# Noise gain in the deconvolution of a thermal transient

I take a device that obeys a linear heat balance with constant coefficients and starts in equilibrium with its surroundings. At $t=0$ a constant heating power $P$ is switched on; for an LED, $P$ is the electrical input minus the emitted light. The thermal impedance is $Z(t)=\Delta T(t)/P$, where $\Delta T$ is the temperature rise of the junction. My premise is that $Z$ is a finite sum of relaxation terms with positive resistances $R_j$ and time constants $\tau_j$ (a Foster network):

$$Z(t)=\sum_j R_j\left(1-e^{-t/\tau_j}\right),\qquad R_{\rm th}=\sum_j R_j .$$

With an arbitrary reference time $t_0$ I set $z=\ln(t/t_0)$ and $\zeta=\ln(\tau/t_0)$. The time-constant spectrum is $\rho(\zeta)=\sum_j R_j\,\delta(\zeta-\zeta_j)$, and I call each of its terms a line. The slope is $y(z)=dZ/dz=dZ/d\ln t$. Both $\rho$ and $y$ have the unit K/W. My Fourier convention is

$$\tilde y(u)=\int_{-\infty}^{\infty}y(z)\,e^{-iuz}\,dz,\qquad y(z)=\frac1{2\pi}\int_{-\infty}^{\infty}\tilde y(u)\,e^{iuz}\,du .$$

The angular frequency $u$ is a pure number. For $u>0$, one period on the $\ln t$ axis spans a factor $e^{2\pi/u}$ in time.

## Problem 1. The slope as a convolution

*Show that the slope is the spectrum convolved with a fixed kernel. Find the area, height and width of that kernel.*

**Solution.** Since $t/\tau_j=e^{z-\zeta_j}$, the $j$th term of $Z$ is $R_j[1-\exp(-e^{z-\zeta_j})]$. Its derivative with respect to $z$ is $R_j\,e^{z-\zeta_j}\exp(-e^{z-\zeta_j})$, a function of the difference $z-\zeta_j$. Summing over the lines, I get

$$y(z)=\int_{-\infty}^{\infty}\rho(\zeta)\,w(z-\zeta)\,d\zeta,\qquad w(x)=\exp\left(x-e^{x}\right).\tag{1}$$

The substitution $s=e^x$ turns $w\,dx$ into $e^{-s}ds$ with $0<s<\infty$. The kernel therefore has unit area, and the area under the slope is $R_{\rm th}$. From $w'=(1-e^x)\,w$ it has a single maximum, at $x=0$, of height $1/e$.

The half-height points solve $se^{-s}=1/(2e)$, which gives $s=$ 0.232 and $s=$ 2.68. The full width at half height is the logarithm of their ratio, 2.45. A single time constant thus appears in the slope as a bump that stays above half height over a factor of 11.5 in time. Deconvolution means solving (1) for $\rho$, which removes this broadening.

## Problem 2. The transform of the kernel

*Find the transform $W(u)$ of the kernel, and express its modulus in elementary functions.*

**Solution.** With $s=e^x$ again, $e^{-iux}=s^{-iu}$, and the transform becomes Euler's integral:

$$W(u)=\int_0^\infty s^{-iu}e^{-s}\,ds=\Gamma(1-iu).\tag{2}$$

For real $u$ the complex conjugate is $W(-u)=\Gamma(1+iu)$. I use the recurrence $\Gamma(1+iu)=iu\,\Gamma(iu)$ and the reflection formula $\Gamma(p)\Gamma(1-p)=\pi/\sin\pi p$, valid for non-integer $p$. With $p=iu$, $u\neq0$, and $\sin(i\pi u)=i\sinh\pi u$,

$$|W(u)|^2=iu\,\Gamma(iu)\,\Gamma(1-iu)=\frac{i\pi u}{\sin(i\pi u)}=\frac{\pi u}{\sinh\pi u}.\tag{3}$$

The limit at $u=0$ is 1, the squared area of the kernel. The right side is positive for every real $u$, so $W$ has no zero on the real axis. The convolution theorem turns (1) into $\tilde y=W\tilde\rho$, and a slope free of errors determines the spectrum uniquely through $\tilde\rho=\tilde y/W$.

## Problem 3. The gain for one component of the noise

*The slope carries an error $\delta y=a\cos(uz+\varphi)$. Find the error of the recovered spectrum, and its behaviour at large $u$.*

**Solution.** Inserting $e^{iu\zeta}$ for $\rho$ in (1) and substituting $x=z-\zeta$ gives $W(u)\,e^{iuz}$. I write $W=|W|e^{i\theta}$ and take real parts: the convolution multiplies the amplitude of a cosine by $|W|$ and adds $\theta$ to its phase. The inverse operation divides by $|W|$ and subtracts $\theta$. Because (1) is linear, the error of the spectrum is independent of the true spectrum and equals

$$\delta\rho(\zeta)=a\,G(u)\cos(u\zeta+\varphi-\theta),$$

where, by (3), the noise gain is

$$\boxed{G(u)=\frac1{|W(u)|}=\sqrt{\frac{\sinh\pi u}{\pi u}}}\tag{4}$$

The series $G^2=\sum_{n\ge0}(\pi u)^{2n}/(2n+1)!$ has positive coefficients. Hence $G$ is even, equals 1 at $u=0$ and increases strictly with $|u|$. The component at $u=0$, which is $\tilde\rho(0)=R_{\rm th}$, is recovered without amplification of its error.

For $u>0$ I factor the hyperbolic sine as $\sinh\pi u=\tfrac12e^{\pi u}(1-e^{-2\pi u})$ and obtain

$$G(u)=G_\infty(u)\sqrt{1-e^{-2\pi u}},\qquad G_\infty(u)=\frac{e^{\pi u/2}}{\sqrt{2\pi u}}.\tag{5}$$

So $G_\infty$ lies above $G$, and their ratio falls monotonically to 1. At $u=1$ the excess is 0.094 percent, and it is smaller at every higher frequency.

| $u$ | Factor in time per period | $G$ | $G_\infty$ |
|---|---|---|---|
| 1/2 | 2.87 × 10⁵ | 1.21 | 1.24 |
| 1 | 535 | 1.92 | 1.92 |
| 2 | 23.1 | 6.53 | 6.53 |
| 4 | 4.81 | 107 | 107 |
| 6 | 2.85 | 2020 | 2020 |
| 8 | 2.19 | 4.04 × 10⁴ | 4.04 × 10⁴ |

The logarithmic derivative of (4) is $\tfrac{\pi}{2}\coth\pi u-1/(2u)$, which tends to $\pi/2$. In that limit each further unit of $u$ multiplies the noise by $e^{\pi/2}=$ 4.81. Since $G$ is unbounded, a slope error of any given small amplitude produces an arbitrarily large error in the spectrum if its frequency is high enough. To keep the error finite I restrict the band that I recover.

## Problem 4. Independent errors on a sampled slope

*The slope is sampled at $z_n=nh$ for all integers $n$. The samples $y_n$ carry independent errors of zero mean and standard deviation $\sigma$. Recover the components with $|u|\le u_c$, where $u_c<\pi/h$, and discard the rest. Find the variance of the result, and bound the error caused by sampling.*

**Solution.** I form the sum $h\sum_n y_ne^{-iuz_n}$, divide it by $W(u)$ and transform back over the retained band. This defines the estimate

$$\hat\rho(\zeta)=h\sum_n y_n\,k(\zeta-z_n),\qquad k(x)=\frac1{2\pi}\int_{-u_c}^{u_c}\frac{e^{iux}}{W(u)}\,du .\tag{6}$$

The function $k$ is real because $W(-u)$ is the conjugate of $W(u)$. Variances of independent errors add, so the variance of $\hat\rho$ is $\sigma_\rho^2=\sigma^2\sum_n[h\,k(\zeta-z_n)]^2$.

To do the sum I define $F(u)$ on the interval $|u|\le\pi/h$ as $e^{iu\zeta}/W(u)$ inside the retained band and zero outside it. Then

$$h\,k(\zeta-z_n)=\frac h{2\pi}\int_{-\pi/h}^{\pi/h}F(u)\,e^{-iunh}\,du ,$$

so the weights are the Fourier coefficients of $F$. By Parseval's theorem the sum of their squares is the mean of $|F|^2$ over the interval. Inside the band $|F|=G$, and therefore

$$\sigma_\rho^2=\frac{\sigma^2h}{2\pi}\int_{-u_c}^{u_c}G^2\,du=\frac{\sigma^2h}{\pi^2}\,\operatorname{Shi}(\pi u_c),\tag{7}$$

with the hyperbolic sine integral $\operatorname{Shi}X=\int_0^X(\sinh v/v)\,dv$. The variance is the same at every $\zeta$. The noise level and the sampling step enter through the product $\sigma^2h$, so doubling the density of independent samples halves the variance.

L'Hôpital's rule shows that $\operatorname{Shi}X$ divided by $e^X/(2X)$ tends to 1 at large $X$. Comparing with (5), I find

$$\sigma_\rho\sim\frac{\sigma\sqrt h}{\pi}\,G_\infty(u_c)\qquad(u_c\to\infty,\ u_c<\pi/h).$$

The total noise thus grows with the cutoff as the gain at the band edge does.

For the mean of the estimate I use Poisson's summation formula:

$$h\sum_n y(z_n)\,e^{-iuz_n}=\sum_m\tilde y\left(u+\frac{2\pi m}h\right).$$

The term $m=0$ is the wanted $W\tilde\rho$; the others are aliases. Positive resistances imply $|\tilde\rho|\le R_{\rm th}$, hence $|\tilde y(v)|\le R_{\rm th}/G(v)$ at any frequency $v$. Inside the band $|u+2\pi m/h|\ge2\pi|m|/h-u_c$, and $G$ increases with the modulus of its argument. After division by $W$, the aliases therefore change $\tilde\rho$ by at most $AR_{\rm th}$, where

$$A=2\,G(u_c)\sum_{m=1}^\infty\frac1{G(2\pi m/h-u_c)} .\tag{8}$$

This bound increases with $u_c$. I drop the aliases from here on and evaluate $A$ in Problem 8.

## Problem 5. What the cutoff does to the lines

*Find the mean recovered shape of one line. Then find the separation at which two equal lines begin to show a dip between them.*

**Solution.** A line of resistance $R_1$ at $\zeta_1$ has the transform $R_1e^{-iu\zeta_1}$. Transforming back over the retained band gives the mean

$$\langle\hat\rho(\zeta)\rangle=\frac{R_1u_c}{\pi}\,f\big(u_c(\zeta-\zeta_1)\big),\qquad f(q)=\frac{\sin q}q .\tag{9}$$

Its height is $R_1u_c/\pi$. The function $f$ falls to one half at $q_h=$ 1.90, so the full width at half height is $2q_h/u_c$.

Next I place two lines, each of resistance $R_1$, at $\zeta=\pm\Delta/2$, so that $\Delta$ is the logarithm of the ratio of their time constants. The sum of the two shapes (9) is even in $\zeta$ and has zero derivative at the midpoint. Its second derivative there is $(2R_1u_c^3/\pi)\,f''(u_c\Delta/2)$, with

$$f''(q)=\frac{(2-q^2)\sin q-2q\cos q}{q^3}.$$

To locate the change of sign I write $f(q)=\int_0^1\cos(qs)\,ds$. This gives $f''(0)=-1/3$ and $f'''(q)=\int_0^1s^3\sin(qs)\,ds$, which is positive for $0<q\le\pi$. Since $f''(\pi)=2/\pi^2$ is positive, $f''$ has a single zero between 0 and $\pi$, at $q_0=$ 2.08. The midpoint changes from a maximum to a minimum as the separation passes

$$\Delta_{\min}=\frac{2q_0}{u_c}.\tag{10}$$

I adopt this onset of a dip in the mean estimate as my definition of resolution. The corresponding ratio of time constants is $e^{\Delta_{\min}}$. Halving $\Delta_{\min}$ requires twice the cutoff, and by (5) that multiplies $G_\infty$ at the band edge by $e^{\pi u_c/2}/\sqrt2$.

## Problem 6. The cutoff that the noise allows

*Require the height of an isolated line to be at least $S_0$ times $\sigma_\rho$. Find the largest admissible cutoff and its dependence on the noise level.*

**Solution.** Dividing the height from (9) by the standard deviation from (7), I get the signal-to-noise ratio

$$S(u_c)=\frac{R_1u_c}{\sigma\sqrt{h\operatorname{Shi}(\pi u_c)}} .\tag{11}$$

With $X=\pi u_c$, the condition $S=S_0$ reads

$$\frac{\operatorname{Shi}X}{X^2}=Q^2,\qquad Q=\frac{R_1}{\pi S_0\,\sigma\sqrt h}.\tag{12}$$

The logarithmic derivative of the left side is $(\sinh X-2\operatorname{Shi}X)/(X\operatorname{Shi}X)$. Its sign is that of the series

$$\frac{\sinh X-2\operatorname{Shi}X}{X}=-1+\sum_{n=1}^\infty\frac{2n-1}{2n+1}\,\frac{X^{2n}}{(2n+1)!},$$

which rises monotonically from $-1$ and crosses zero once, at $X_*=$ 2.98. The left side of (12) thus has a single minimum, and it diverges both at small and at large $X$. For $Q$ above $\sqrt{\operatorname{Shi}X_*}/X_*=$ 0.743 there are two roots, and $S\ge S_0$ between them. The larger root is the cutoff I want, provided it satisfies $u_c<\pi/h$.

Differentiating the logarithm of (12) along this root gives

$$\frac{du_c}{d\ln Q}=\frac2\pi\,\frac{X\operatorname{Shi}X}{\sinh X-2\operatorname{Shi}X}.\tag{13}$$

At large $X$ the ratio $X\operatorname{Shi}X/\sinh X$ tends to 1 and $\operatorname{Shi}X/\sinh X$ tends to 0, so the right side tends to $2/\pi$. With (10), the leading behaviour at large $Q$ is

$$u_c\sim\frac2\pi\ln Q,\qquad\Delta_{\min}\sim\frac{\pi q_0}{\ln Q}.$$

The exponential gain has turned into a logarithmic dependence of the resolution on the noise. In this limit a tenfold reduction of $\sigma$ adds $(2/\pi)\ln10=$ 1.47 to the cutoff.

## Problem 7. An LED transient with one noise component

*A model LED on a cold plate has two lines with assumed equal resistances $R_1=R_2=$ 5 K/W and assumed time constants $\tau_1=$ 2 ms and $\tau_2=$ 4 ms. The slope noise is $\varepsilon=$ 1 percent, by which I mean $\sigma=\varepsilon\,y_{\max}$, with $y_{\max}$ the largest value of the true slope. Treat the noise first as one cosine of amplitude $\sigma$. At what frequency does the recovered error reach the amplitude $y_{\max}$?*

**Solution.** All numbers from here on belong to this model. By (1) its slope is

$$y=R_1\left(\frac t{\tau_1}e^{-t/\tau_1}+\frac t{\tau_2}e^{-t/\tau_2}\right).$$

Both terms rise for $t<\tau_1$ and fall for $t>\tau_2$, so the maximum lies between these times. Setting the derivative to zero, I find it at $t=$ 2.65 ms, with $y_{\max}=$ 3.47 K/W. Hence $\sigma=$ 0.0347 K/W.

By (4) the error in the spectrum has the amplitude $\sigma G(u)$. This is 0.226 K/W at $u=2$, 3.71 K/W at $u=4$ and 70.0 K/W at $u=6$. It reaches $y_{\max}$ where $\varepsilon\,G(u)=1$, that is, where

$$\frac{\sinh\pi u}{\pi u}=\frac1{\varepsilon^2}.$$

The positive root is $u=$ 3.95, and replacing $G$ by $G_\infty$ gives 3.95. One period at this frequency spans a factor of 4.90 in time constant. The root depends on $\varepsilon$ alone, because the resistances and time constants have cancelled from the condition.

## Problem 8. The same LED with independent sample errors

*Now let $\sigma$ be the standard deviation of independent errors on the slope samples. Take an assumed density of 20 samples per decade of time and an assumed requirement $S_0=$ 10. Find the cutoff and the resolution. Decide whether the two lines are resolved, and find the noise level at which they begin to be.*

**Solution.** The step is $\ln10$ divided by the number of samples per decade, $h=$ 0.115, so the cutoff must stay below $\pi/h=$ 27.3. Equation (12) has $Q=$ 13.5, and its larger root gives $u_c=$ 4.35. The gain at the band edge is $G(u_c)=$ 177.

An isolated line of resistance $R_1$ is then recovered with a height of 6.92 K/W, and (7) gives $\sigma_\rho=$ 0.692 K/W. The highest unit interval of frequency, $u_c-1<|u|\le u_c$, contributes the fraction $1-\operatorname{Shi}(\pi u_c-\pi)/\operatorname{Shi}(\pi u_c)$ of the variance, which is 94.2 percent. The recovered line has a width of 0.872 on the logarithmic axis, against 2.45 for the kernel, so the deconvolution narrows it by a factor of 2.81.

Equation (10) gives $\Delta_{\min}=$ 0.957, a ratio of time constants of 2.60. The model has $\Delta=\ln(\tau_2/\tau_1)=$ 0.693, which is smaller. The mean estimate therefore has a maximum midway between the two lines, and they are not resolved.

Solving (12) at two lower noise levels, with the same $h$ and $S_0$, I obtain:

| Slope noise (percent) | $u_c$ | $G(u_c)$ | Ratio $e^{\Delta_{\min}}$ |
|---|---|---|---|
| 1 | 4.35 | 177 | 2.60 |
| 0.1 | 6.15 | 2540 | 1.97 |
| 0.01 | 7.86 | 3.27 × 10⁴ | 1.70 |

All three cutoffs lie below $\pi/h$. At the largest of them the alias bound (8) is $A=$ 1.5 × 10⁻²⁶, and it is smaller at the other two. In the first row the rate (13) is 0.823 per unit of $\ln Q$. From the first row to the last the noise falls by a factor of 100, while the cutoff rises by a factor of 1.81.

By (10), a dip between the two lines of the model sets in at $u_c=2q_0/\Delta=$ 6.01, where the gain is 2040. At the original noise level, (11) gives $S=$ 1.22 for this cutoff. Since $S$ is inversely proportional to $\sigma$, restoring $S=S_0$ takes a slope noise of 0.122 percent. The mean of $N$ transients with independent errors has the noise $\sigma/\sqrt N$, so I need $N\ge(S_0/S)^2$.

The signal-to-noise ratio falls almost exponentially at large cutoffs, so each tenfold reduction of the noise moves its crossing with $S_0=$ 10 to the right by less than two units of $u_c$. The curves show (11) for the three noise levels of the table, with $R_1=$ 5 K/W and $h=$ 0.115 held fixed, and the vertical line marks the onset of the dip at $u_c=$ 6.01. The curve for 1 percent noise drops below $S_0$ well before this line, and the curve for 0.1 percent just after it.

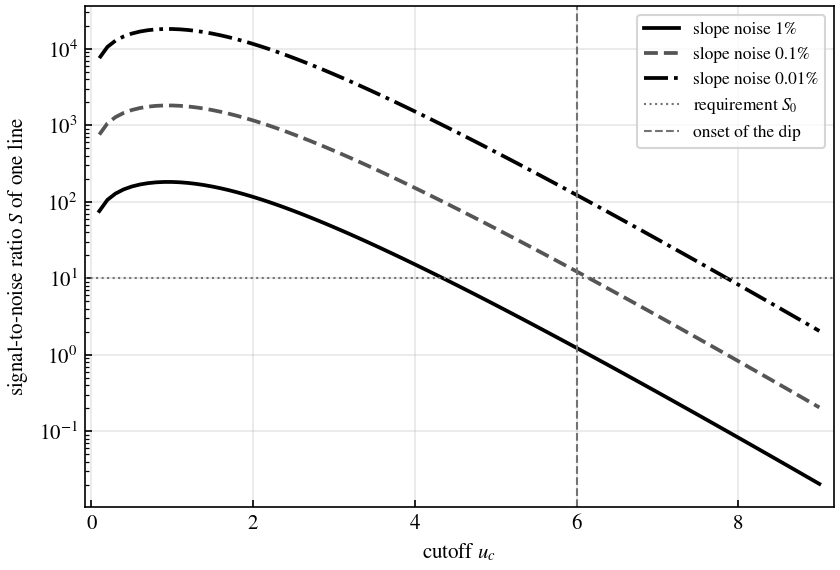

With the sharp cutoff (6) and the assumed sampling and signal-to-noise requirement, one transient of the model LED with 1 percent slope noise thus supports frequencies up to 4.35 and a resolution of a factor of 2.60 in time constant. Reaching the onset of a dip between its lines at 2 ms and 4 ms takes the mean of at least 68 such transients.